Appendix. Crossover from surface-limited to emission-limited dissolution of interstitial clusters

After an implantation, a thin layer at depth R in a semiconductor holds Q self-interstitials per unit area, bound in clusters. During the anneal the clusters release them, and the surface takes them up. The problems below derive the law for Q(t) and apply it to a low dose.

Premises and conventions

(i) Each cluster is one capture site, a sphere of radius r. The mean number m of interstitials per cluster stays constant during dissolution, so the areal density of clusters is N = Q/m.
(ii) Free interstitials diffuse with a constant diffusivity D. Their thermal equilibrium concentration at the surface is set to zero.
(iii) The flows are quasi-steady: changes in the number of free interstitials are left out of the balances.
(iv) The surface is the only sink, and no flow passes at great depth.
(v) The clusters lie far apart compared with r, and all of them see the same background concentration C at depth R.

The depth x is counted from the surface inwards. The flow J is a number per area and time, positive towards the surface. The symbol ln is the natural logarithm.

Problem 1. Net emission of one cluster

At the surface of a cluster the free interstitials have the concentration C_e. Far from the cluster the concentration is C. Find the net number I of interstitials that leave the cluster per unit time, and the emission rate e into an empty crystal.

Solution. Let ρ be the distance from the centre of the cluster and c(ρ) the concentration. In a steady state the same number crosses every sphere around the cluster:

I = −4πρ² D dc/dρ.

Division by 4πρ²D and integration from ρ = r to infinity give

C_e − C = (I/4πD) ∫ dρ/ρ² = I/(4πrD).

Hence

I = 4πrD (C_e − C).

An empty crystal has C = 0, so the emission rate of one cluster is

e = 4πrD C_e.

The net emission is therefore I = e − 4πrD C. The second term is the capture from the background. Emission and capture cancel at C = C_e, which makes C_e the concentration in equilibrium with the clusters.

Problem 2. Flow from the layer to the surface

The surface takes up k_s c(0) interstitials per area and time, where k_s is a constant velocity and c(x) is now the concentration as a function of depth. Find the flow J that belongs to the concentration C at depth R.

Solution. Below the layer the steady flow is the same at every depth. It vanishes at great depth, so it vanishes everywhere below the layer, and c = C there. All interstitials that the layer loses move to the surface.

Above the layer the flow J = D dc/dx is the same at every depth, so c rises linearly from c(0) to C:

C = c(0) + J R/D.

The uptake at the surface gives c(0) = J/k_s. Insertion yields

C = J (1/k_s + R/D),

J = D C/L, with L = R + λ and λ = D/k_s.

The finite uptake velocity thus acts as an additional diffusion path of length λ.

Problem 3. The rate law

Combine the two flows and find J as a function of Q.

Solution. The layer contains Q/m clusters per area. Their joint net emission equals the flow to the surface:

(Q/m) 4πrD (C_e − C) = D C/L.

Multiplication by L/D and the abbreviation

a = 4πrL/m

turn this into aQ (C_e − C) = C, with the solution

C = C_e aQ/(1 + aQ).

The flow is J = D C/L. With

F = D C_e/L

the loss of stored interstitials becomes

dQ/dt = −J = −F aQ/(1 + aQ).

The quantity a is an area, and F is a number per area and time.

Problem 4. Two limits and the crossover density

Find J for aQ ≫ 1 and for aQ ≪ 1. Show which quantities control each limit, and give the meaning of 1/a.

Solution. For aQ ≫ 1 the fraction aQ/(1 + aQ) tends to 1, so

J → F = D C_e/L.

The background then tends to C_e. The clusters keep the layer in equilibrium with themselves, and the path to the surface sets the flow. This is the surface-limited regime. The flow does not depend on Q.

For aQ ≪ 1 the flow tends to F aQ. The product of the two constants is

F a = (D C_e/L)(4πrL/m) = 4πrD C_e/m = e/m.

The length L cancels. The flow J → eQ/m = eN is the full emission of all clusters, without recapture. This is the emission-limited regime.

For every Q the same identity gives

J = eN/(1 + aQ).

Thus a share 1/(1 + aQ) of the emission escapes, and a share aQ/(1 + aQ) is balanced by capture. At Q = 1/a the two shares are equal, and J = F/2. The density 1/a = m/(4πrL) is therefore the crossover density.

The local exponent of the rate law shows the same change:

d ln J/d ln Q = 1/(1 + aQ).

It runs from 0 at high Q to 1 at low Q and equals 1/2 at the crossover.

Problem 5. Integration over time

The layer starts with Q = Q₀ at t = 0. Find the relation between Q and t, and show that the loss is linear in time as long as aQ ≫ 1.

Solution. Separation of the variables gives

F dt = −[(1 + aQ)/(aQ)] dQ = −[1 + 1/(aQ)] dQ.

Integration from Q₀ down to Q yields

Q₀ − Q + (1/a) ln(Q₀/Q) = F t.

The first part, Q₀ − Q, is the contribution of the path to the surface. The logarithm is the contribution of the emission.

The inequality ln z ≤ z − 1, taken at z = Q₀/Q, bounds the logarithmic part:

(1/a) ln(Q₀/Q) ≤ (Q₀ − Q)/(aQ).

Relative to the linear part it is at most 1/(aQ). For aQ ≫ 1 the relation therefore reduces to Q = Q₀ − F t, a straight line with slope −F.

Problem 6. Explicit solution and exponential tail

Solve the relation for Q(t). Find the tail at late times, and the amount that is left at t = Q₀/F, when the straight line of Problem 5 would reach zero.

Solution. Define the time constant

τ = 1/(F a) = m/e.

Multiplication of the relation by a and rearrangement give

aQ + ln(aQ) = aQ₀ + ln(aQ₀) − t/τ.

The exponential of both sides is

aQ exp(aQ) = aQ₀ exp(aQ₀ − t/τ).

The Lambert function W(z) is defined for z ≥ 0 as the non-negative solution of W exp(W) = z. Hence

Q(t) = (1/a) W[aQ₀ exp(aQ₀ − t/τ)].

For the tail, divide the exponential form by a exp(aQ):

Q = Q₀ exp(aQ₀ − t/τ) exp(−aQ).

As Q falls towards zero, the last factor tends to 1. Since aQ₀ = (Q₀/F)/τ, the tail is

Q → Q₀ exp[−(t − Q₀/F)/τ].

It is the decay of a layer that emits without recapture, delayed by the time Q₀/F.

At t = Q₀/F the exponent aQ₀ − t/τ is zero, so

Q(Q₀/F) = W(aQ₀)/a.

This amount is positive for every positive Q₀. The straight line, extended to its end, misses it.

Problem 7. Influence of dose and depth, and the total exposure

(a) Find the time after which a fraction y = Q/Q₀ is left, and show how it depends on Q₀ and L.
(b) Find the time integral of the concentration C over the whole dissolution.

Solution. (a) Insertion of Q = yQ₀ into the relation of Problem 5 and division by F give

t(y) = τ [aQ₀ (1 − y) + ln(1/y)].

The time constant τ = m/e contains neither Q₀ nor L. Both enter through aQ₀ = 4πrLQ₀/m, that is, through the product LQ₀. A doubling of either one doubles the first term and leaves the second unchanged.

(b) Problem 2 gives C = J L/D at every moment. The time integral of J is the total loss Q₀, so

∫ C dt = L Q₀/D.

The cluster quantities r, m and C_e are absent. Consider a dopant at depth R whose diffusivity is gC, with a constant g. The time integral of its diffusivity is gLQ₀/D in both regimes. The regime decides when this exposure occurs: at the time t(y) the share 1 − y of it is complete.

Problem 8. A low dose annealed at 670 °C

A model semiconductor receives a dose of 7 × 10¹² cm⁻² and is annealed at 670 °C. The model uses these assumed parameters:

- stored interstitials per implanted ion: 1
- depth of the layer: R = 30 nm
- surface length: λ = 10 nm
- capture radius: r = 0.5 nm
- interstitials per cluster: m = 10
- emission rate of a cluster: e = ν exp(−E/k_BT), with ν = 10¹³ s⁻¹ and E = 2.8 eV

Here k_B is the Boltzmann constant and T the absolute temperature. Find the regime at the start, the course of the dissolution, and the effect of a doubled length L. The anneal starts at full temperature.

Solution. Step 1, the constants. With 0 °C = 273.15 K, the temperature is T = 943.15 K, and the emission rate is e = 0.0109 s⁻¹. The time constant of the tail follows as

τ = m/e = 916 s.

The path length is L = R + λ = 40 nm. The crossover density is

1/a = m/(4πrL) = 3.98 × 10¹² cm⁻².

Since D C_e = e/(4πr) by Problem 1, the surface-limited flow needs no separate value of D:

F = e/(4πrL) = 4.34 × 10⁹ cm⁻² s⁻¹.

Step 2, the premise of distant clusters. The mean distance between clusters is at the start (m/Q₀)^(1/2) = 12.0 nm. This is more than ten times the capture radius, and the distance grows as the clusters disappear.

Step 3, the regime at the start. The stored density is Q₀ = 7.00 × 10¹² cm⁻², which gives

aQ₀ = 1.76.

The layer starts above the crossover density. Its initial flow is the fraction aQ₀/(1 + aQ₀) = 0.638 of F, and the local exponent of the rate law is 0.362. The dissolution thus begins between the two limits, on the surface-limited side of the crossover.

Step 4, the course in time. The layer reaches the crossover density 1/a after

τ [aQ₀ − 1 + ln(aQ₀)] = 1210 s.

For three remaining fractions, the formula of Problem 7 gives the linear part τaQ₀(1 − y), the logarithmic part τ ln(1/y) and their sum:

y = 1/2: linear 806 s, logarithmic 635 s, sum 1440 s
y = 1/10: linear 1450 s, logarithmic 2110 s, sum 3560 s
y = 1/100: linear 1600 s, logarithmic 4220 s, sum 5810 s

Down to one half, the path to the surface takes the larger part of the time. Down to one tenth and to one hundredth, the emission takes the larger part.

Step 5, comparison with the straight line. A loss at the constant rate F would empty the layer after Q₀/F = 1610 s. By Problem 6 the fraction W(aQ₀)/(aQ₀) = 0.452 is still stored at that time. The same fraction of the exposure ∫ C dt is still to come.

Step 6, a doubled length L. With all other parameters kept, the crossover density falls to 1.99 × 10¹² cm⁻² and F falls to one half. The tail keeps its time constant τ. The time until one hundredth is left becomes 7410 s, which is 1.27 times the earlier value. A purely surface-limited loss would give the factor 2, and a purely emission-limited loss the factor 1.

The stored density Q is plotted on a logarithmic scale against the time t for L = 40 nm and for twice this length, with the dose of 7 × 10¹² cm⁻², the temperature of 670 °C and all other parameters kept. The curve for the shorter length falls through its crossover density 1/a and then merges into its exponential tail. The doubled length delays the loss, but at late times both curves approach the same slope, which is set by τ.

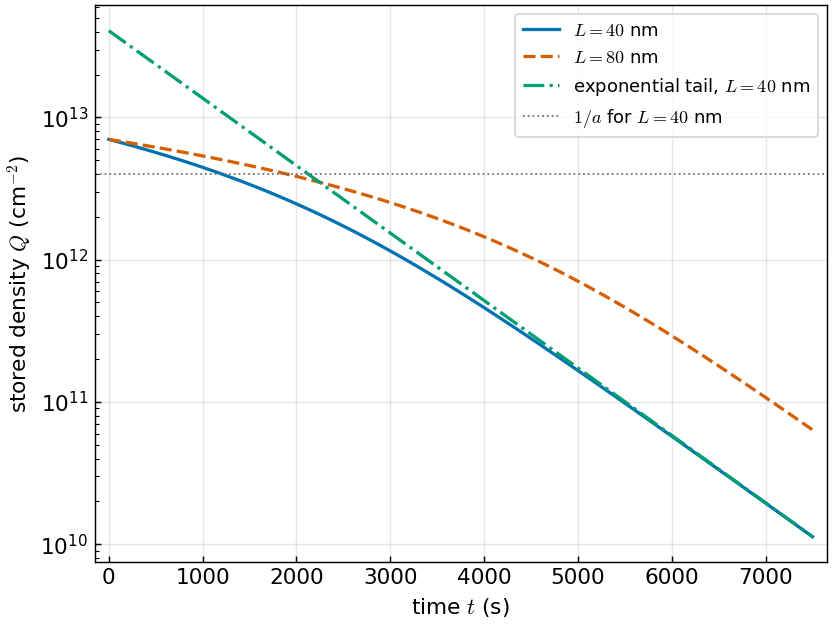

Result. For stored interstitials whose capture sites are proportional to Q,

Q₀ − Q + (1/a) ln(Q₀/Q) = F t, with F = D C_e/L and 1/a = m/(4πrL).

In the model, the dose of 7 × 10¹² cm⁻² at 670 °C starts at 1.76 times the crossover density, passes it after 1210 s and then approaches an exponential tail with the time constant 916 s.